TWO-SCALE-FACTOR UNIVERSALITY: SOLUTION KEY

Conventions

Let t = (T − T_c)/T_c > 0, with the ordering field zero. The system is d-dimensional, with short-range forces and isotropic correlations at large distances, and d lies below the upper critical dimension. Let φ = F/(kTV) be the reduced free energy density. The correlation length ξ is the decay length of the order-parameter correlations, and ξ ≈ ξ₀⁺ t^(−ν).

From C = −T ∂²F/∂T², the leading singular part is C/(kV) = −∂²φ/∂t². The amplitude A⁺ is defined by

C/(kV) ≈ (A⁺/α) t^(−α) for 0 < α < 1,
C/(kV) ≈ −A⁺ ln t for α = 0.

Integrating the first form twice gives the singular part of φ:

φ_s = −A⁺ t^(2−α) / [α(1−α)(2−α)].

To show

R = ξ₀⁺ (A⁺)^(1/d) has the same value for all systems of a universality class. For 0 < α < 1 it follows that φ_s ξ^d tends to the universal number −R^d/[α(1−α)(2−α)]. For α = 0, φ_s contains t² ln t, so φ_s ξ^d grows as ln t, and the universal quantity is R itself.

DERIVATION 1: RENORMALISATION FLOW OF THE FREE ENERGY

Step 1. Common trajectory. Eliminate the modes with wavelengths below a length a. The premise is that near-critical systems of one class then lie on a common unstable trajectory, apart from irrelevant variables whose effect on the leading amplitudes vanishes as t → 0. Let u be the coordinate on this trajectory, chosen so that an increase of the cutoff length by the factor e^s changes u to u e^(ys), with y > 0. At the start u = ct to leading order. The two constants a and c > 0 depend on the system.

Step 2. Correlation length. In units of the cutoff length, ξ shrinks by e^s while u grows by e^(ys). Hence

ξ = a X u^(−1/y), so ν = 1/y.

The number X belongs to the trajectory and is common to the class.

Step 3. Free energy. Write φ = (analytic terms in t) + a^(−d) P(u). In a step ds the eliminated modes contribute g(u) ds per volume a^d, with g analytic. Then

P(u) = g(u) ds + (1 − d ds) P(u + yu ds).

To first order in ds this is

d P − y u P′ = g(u), with g(u) = Σ g_n uⁿ.

Step 4. Solution for d/y not an integer. The general solution is

P = Σ g_n uⁿ/(d − ny) + Q u^(d/y).

The sum is analytic. The singular part is φ_s = a^(−d) Q (ct)^(d/y), which gives 2 − α = d/y = dν. The number Q is common to the class, because P is one function on one trajectory. Multiplying by ξ^d,

φ_s ξ^d = a^(−d) Q u^(d/y) · a^d X^d u^(−d/y) = Q X^d.

Both system-dependent constants have cancelled. Comparison with φ_s in terms of A⁺ gives

R^d = −α(1−α)(2−α) Q X^d.

Step 5. Solution for d = 2y, that is α = 0. The term g₂u² now has no power-law solution. It is produced by

P = −(g₂/y) u² ln u,

since 2yP − yuP′ = g₂u². Two derivatives with respect to t give A⁺ = −2g₂c²/(y a^d). With ξ₀⁺ = a X c^(−1/y) and d/y = 2,

R^d = −2 g₂ X^d / y.

Again a and c are absent, and R is universal.

DERIVATION 2: CORRELATIONS OF THE ENERGY DENSITY

Step 1. Fluctuation formula. To first order in t, 1/T = (1 − t)/T_c. The Boltzmann weight is therefore the critical weight times exp(−t ∫E dᵈr), where E is minus the energy density divided by kT_c. Since φ = −(ln Z)/V,

C/(kV) = ∂²(ln Z)/∂t² / V = ∫ ⟨E(r)E(0)⟩_c dᵈr,

with the subscript c denoting the connected average.

Step 2. Universal critical correlations. At T_c and large distances put E = Nε, apart from a constant. The amplitude N > 0 depends on the system, and ε is normalised by ⟨ε(r)ε(0)⟩ = r^(−2x). The premise is that the multipoint correlations of ε and of the normalised order-parameter density are the same throughout the class, and that they are homogeneous under a change of length scale.

Step 3. One length. The weight contains N and t through the product g̃ = Nt. Because ∫ε dᵈr scales as length^(d−x), g̃ scales as length^(−(d−x)). Homogeneity then fixes

ξ = Y g̃^(−1/(d−x)),
⟨E(r)E(0)⟩_c = N² g̃^(2x/(d−x)) S(r g̃^(1/(d−x))),

where the number Y and the function S are common to the class. Hence ν = 1/(d − x).

Step 4. Case 2x < d. Here S(ρ) behaves as ρ^(−2x) at small ρ and decays exponentially at large ρ, so I = ∫S(ρ) dᵈρ converges. Integration over r gives

C/(kV) = N² I g̃^((2x−d)/(d−x)), so α = (d − 2x)/(d − x).

Multiply by t² ξ^d and use N²t² = g̃². The exponent of g̃ is

2 + (2x − d)/(d − x) − d/(d − x) = 0.

Therefore t² ξ^d C/(kV) = I Y^d. The left side equals R^d/α, because 2 − α = dν. Hence

R^d = α I Y^d,

in which N does not appear.

Step 5. Case 2x = d, that is α = 0. The integral now receives equal contributions from equal intervals of ln r between a microscopic length and ξ. With Ω the area of the unit sphere in d dimensions,

C/(kV) ≈ Ω N² ln ξ + constant = −Ω ν N² ln t + constant.

So A⁺ = ΩνN². From Step 3, (ξ₀⁺)^d = Y^d N^(−dν) = Y^d N^(−2), because dν = 2. Therefore R^d = Ων Y^d, which is universal.

NUMBER FOR THE TWO-DIMENSIONAL ISING CLASS

Universality allows R to be found from one member. Take the square lattice with spacing a and reduced coupling κ = J/(kT). Onsager's solution gives

φa² = −ln 2 − ½ ∫∫ ln[(1 − s)² + s(2 − cos q₁ − cos q₂)] dq₁dq₂/(2π)²,

with s = sinh(2κ) and q₁, q₂ from −π to π. It also gives a/ξ = ln coth κ − 2κ along a lattice axis for T > T_c. The critical point is s = 1, or κ_c = 0.4407.

Near T_c, κ ≈ κ_c(1 − t) and 1 − s ≈ √8 κ_c t. At small q the bracket becomes (q² + M²)/2 with M = 4κ_c t. Expansion of the axial formula gives a/ξ = 4κ_c t = M as well, so ξ₀⁺ = a/(4κ_c).

The nonanalytic part of the integral comes from small q:

−½ ∫ ln(q² + M²) d²q/(2π)² → (M²/4π) ln M.

Two derivatives with respect to t give A⁺ = 8κ_c²/(πa²). Therefore

R² = A⁺(ξ₀⁺)² = 1/(2π), R = 1/√(2π) = 0.3989.

Derivation 1 gives the same number. A shell at the cutoff contributes g(u) = −ln(1 + u²)/(4π), so g₂ = −1/(4π). With y = 1 and X = 1, R² = −2g₂ = 1/(2π).

Onsager's exact −a² ∂²φ/∂t² is compared here with the leading logarithm −A⁺a² ln t plus a constant, for the square lattice at zero ordering field and T > T_c. The constant is chosen so that the two curves meet at the smallest t shown. At small t the exact curve follows the straight line whose slope gives A⁺, and towards t = 1 it falls well below that line.

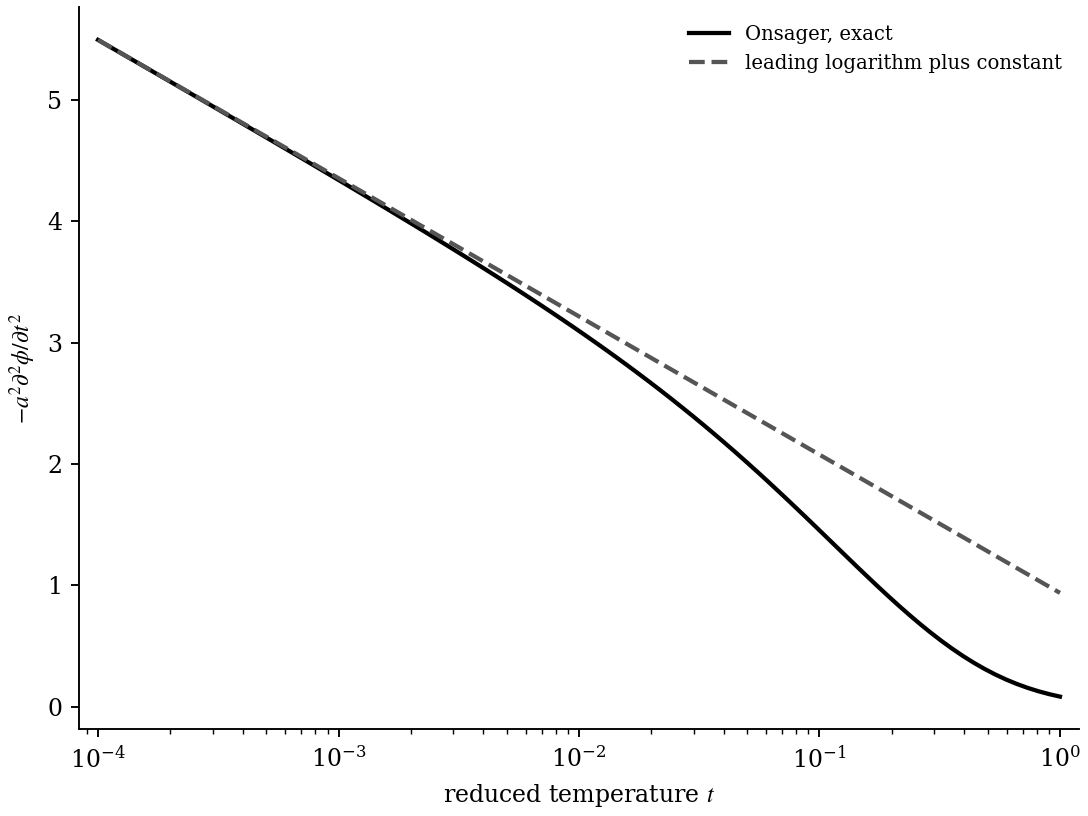

USE IN THREE DIMENSIONS: A LENGTH FROM CALORIMETRY

Consider a model process fluid at its liquid–vapour critical point, assumed to belong to the three-dimensional Ising class. On the critical isochore, C_V takes the place of C. The class value R = 0.266 is a datum here; the two derivations establish that it is common to the class. For an assumed amplitude A⁺ = 6 nm⁻³,

ξ₀⁺ = R/(A⁺)^(1/3) = 0.146 nm.

This length belongs to the model fluid. A heat-capacity amplitude has fixed a correlation-length amplitude without a scattering measurement.

WHAT EACH ROUTE ASSUMES

Both routes assume short-range forces, zero ordering field, isotropic large-distance correlations, and d below the upper critical dimension.

Derivation 1 assumes a common unstable trajectory with one relevant variable at zero ordering field. It assumes that g(u) is analytic, and that the free energy keeps a finite singular amplitude when the irrelevant variables are set to zero. The last premise yields dν = 2 − α.

Derivation 2 assumes no flow equation for the free energy. It assumes that the normalised critical correlations are universal and homogeneous, and that they determine the near-critical state through the single variable g̃. It further assumes that short-distance details add no competing singular term. As written it covers 2x ≤ d, hence α ≥ 0.

The two-dimensional number additionally uses Onsager's free energy and the axial decay length of the square lattice. The three-dimensional length additionally uses the supplied value of R and the assumed amplitude A⁺.